Oxide loss in a nitride spacer strip: response to five changes

Question

A nitride spacer of thickness T = 30 nm is stripped from thermal oxide in a wet bath. Model it as a film etched along its normal. The local thickness lies within T(1 ± d) and the local rate, constant in time, within R(1 ± e); any combination may occur. The oxide is protected until the nitride above it clears, then etches at the uniform rate R/S without being etched through. The timer is set to (1 + o) times the latest clearing time. Take 0 ≤ d < 1, 0 ≤ e < 1/2 and o ≥ 0.

Assume the model values R = 0.1 nm/s, selectivity S = 40, d = 0.05, e = 0.05 and overetch o = 0.2. Predict, then calculate, how the worst-case oxide loss responds to each separate change:

1. R doubles at fixed S, with the timer reset.
2. S doubles at fixed R.
3. o doubles.
4. Either d or e doubles, with the timer reset.
5. Both etch rates rise by the fraction x = 0.1, with the timer unchanged.

Solution

Thick, slowly etched nitride clears last, so the etch time is t = aT/R, with a = (1 + o)(1 + d)/(1 − e). Thin, quickly etched nitride clears first, at t₁ = bT/R, with b = (1 − d)/(1 + e). No oxide is exposed longer than t − t₁, so the worst-case loss is

L = (R/S)(t − t₁) = (T/S)[(1 + o)(1 + d)/(1 − e) − (1 − d)/(1 + e)].

Here t = 398 s, t₁ = 271 s and L = 0.316 nm. To first order in o, d and e,

L ≈ (T/S)(o + 2d + 2e),

which serves for the predictions.

1. Reasoning: the oxide etches twice as fast for half as long, so nothing changes.

Calculation: R cancels from L, which stays 0.316 nm.

2. Reasoning: the exposure time is unchanged and the oxide rate halves, so the loss halves.

Calculation: L becomes 0.158 nm.

3. Reasoning: the loss rises but less than doubles, because the spread of clearing times contributes even at o = 0. The first-order prediction is +50%.

Calculation: ΔL = (T/S)o(1 + d)/(1 − e) = +0.166 nm, or +52.4%.

4. Reasoning: either spread advances the first clearing and delays the last, so the loss rises. Since d = e, the first-order prediction is +25% for both.

Calculation: doubling d gives

ΔL = (T/S)d[(1 + o)/(1 − e) + 1/(1 + e)] = +0.0831 nm, or +26.3%.

Doubling e gives

ΔL = (T/S)e[a/(1 − 2e) + b/(1 + 2e)] = +0.0861 nm, or +27.2%.

The rate spread thus costs more, through terms beyond first order.

5. Reasoning: the oxide etches faster and is also uncovered earlier, so the loss rises by more than the fraction x.

Calculation: the loss becomes

(1 + x)(R/S)[t − t₁/(1 + x)] = (T/S)[(1 + x)a − b].

Hence ΔL = (T/S)xa = +0.0995 nm, or +31.5%. The fractional rate increase is amplified by a/(a − b) = 3.15. By the cancellation of R in case 1, resetting the timer to t/(1 + x) removes this increase.

The loss climbs far more steeply when both rates rise under a fixed timer than under any other change, yet stays at 0.316 nm when the timer is reset. The plot shows L as one of R, S, o, d and e is multiplied by a factor f, with the others at their model values and T = 30 nm; cases 1 to 4 lie at f = 2, and case 5 lies on the steepest line at f = 1 + x = 1.1. The curves for d and e nearly coincide, below that for o, and only raising S lowers the loss.

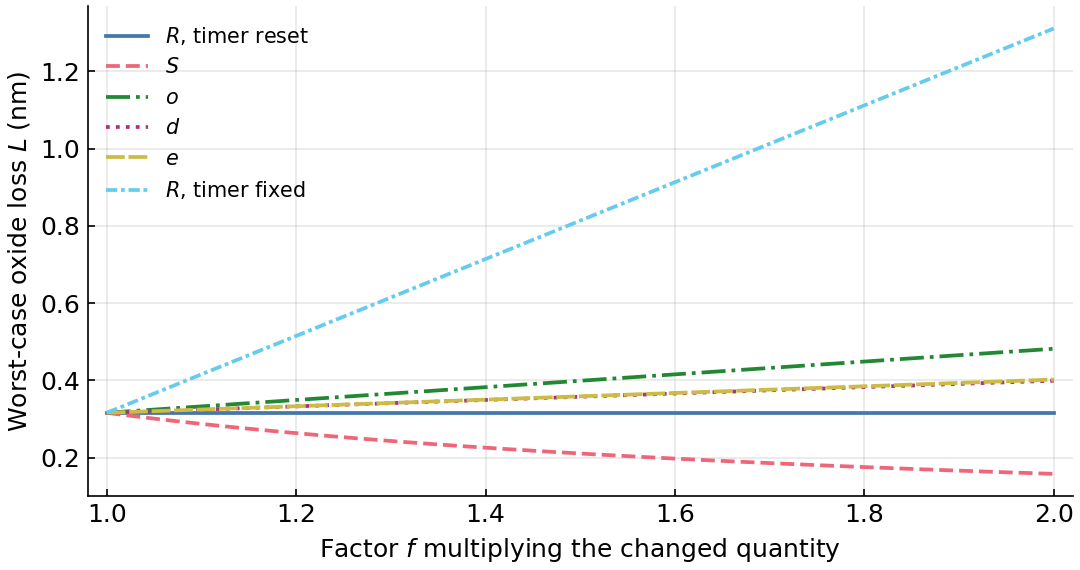

